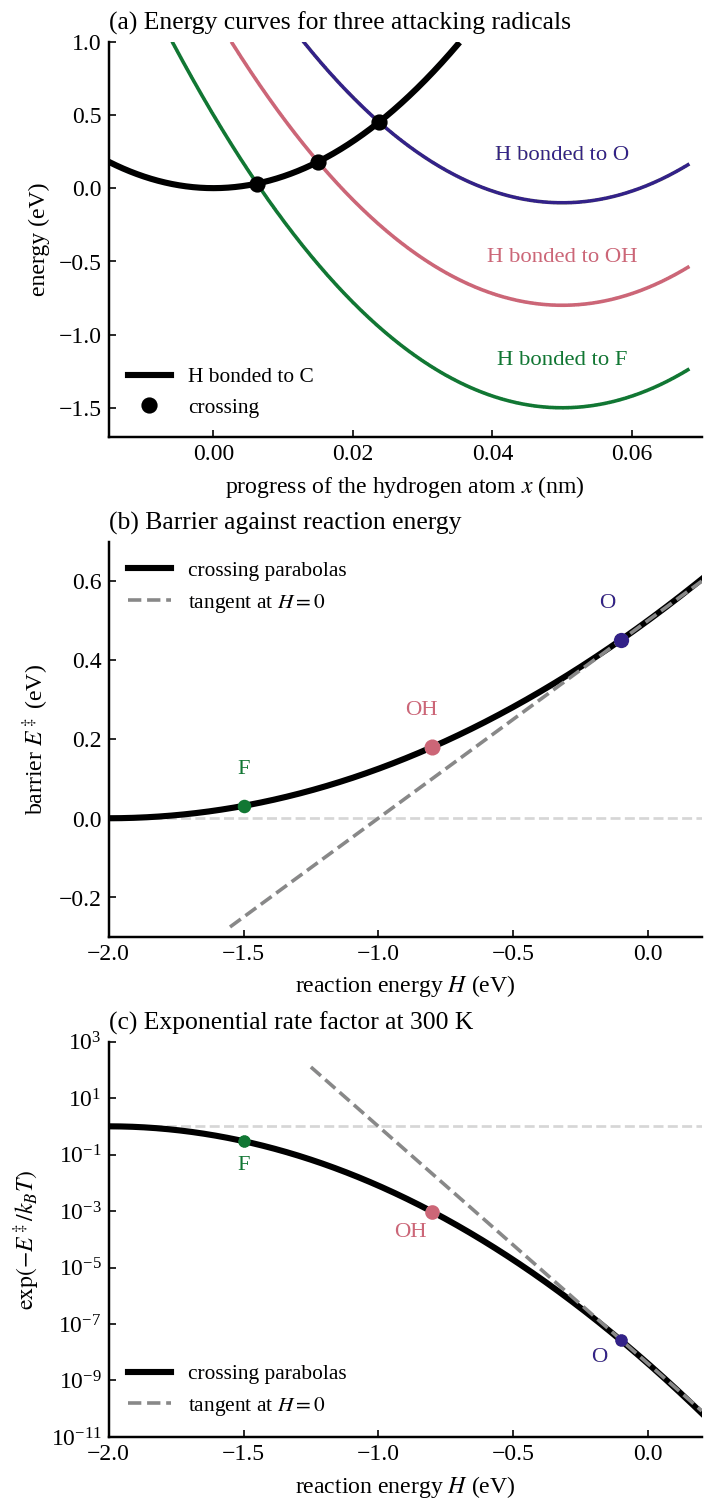

# Prediction: the same three radicals at 600 K

The figure models a radical (O, OH or F) taking hydrogen from a methyl group in a SiCOH film. Two equal parabolas cross, and the height of the crossing is the barrier $E^\ddagger$. All three radicals share one curvature and one distance between minima, and the reaction energies $H$ are rough values from bond enthalpies. Now change only the temperature, from 300 K to 600 K.

## What moves and what stays

Panels (a) and (b) should remain as they are, since they contain only potential energies. In panel (c), doubling $T$ halves the exponent $-E^\ddagger/k_BT$. On the logarithmic axis, every point therefore rises to half its present depth below the pale horizontal line at 1.

The OH point shows the step. It lies about three decades down, so it should move to one and a half decades down, near $3\times10^{-2}$. Do the same for O: count its decades, halve them, and mark the new position. **Prediction:** even at 600 K, the oxygen point remains below the place where OH stands now.

Two features should stay fixed. The black curve still meets the horizontal line at the left edge, where the barrier vanishes, and the dashed tangent still cuts that line at $H=-1$ eV. The tangent pivots about this cut, so its impossible factors above 1 shrink while the range of $H$ that produces them stays the same.

The vertical gap between OH and O halves as well. For equal prefactors, the rate ratio becomes its own square root: four and a half decades shrink to a little over two, and OH leads by a factor of roughly 200.

## How hot must oxygen be?

For oxygen to reach the exponential factor that OH has at 300 K, $E^\ddagger/T$ must match:

$$T_{\rm O}=300\ \mathrm{K}\times\frac{E^\ddagger_{\rm O}}{E^\ddagger_{\rm OH}}.$$

The two heights in panel (b) stand close to 5 : 2, which predicts about 750 K.

Panel (a) gives the same temperature without its energy axis. Both crossings lie on the black parabola, whose minimum is at $x=0$, so the barrier ratio is the square of the ratio of their $x$ positions. Read those two positions, square their ratio, and multiply by 300 K. The fluorine crossing can be used in the same way to find how far OH would have to be heated to match F.

These are predictions for the classical exponential factor. Tunnelling would raise the oxygen rate more at 300 K than at 600 K, so the measured gain on heating should be smaller than the rise of the point in panel (c), if the prefactor and radical density stay fixed.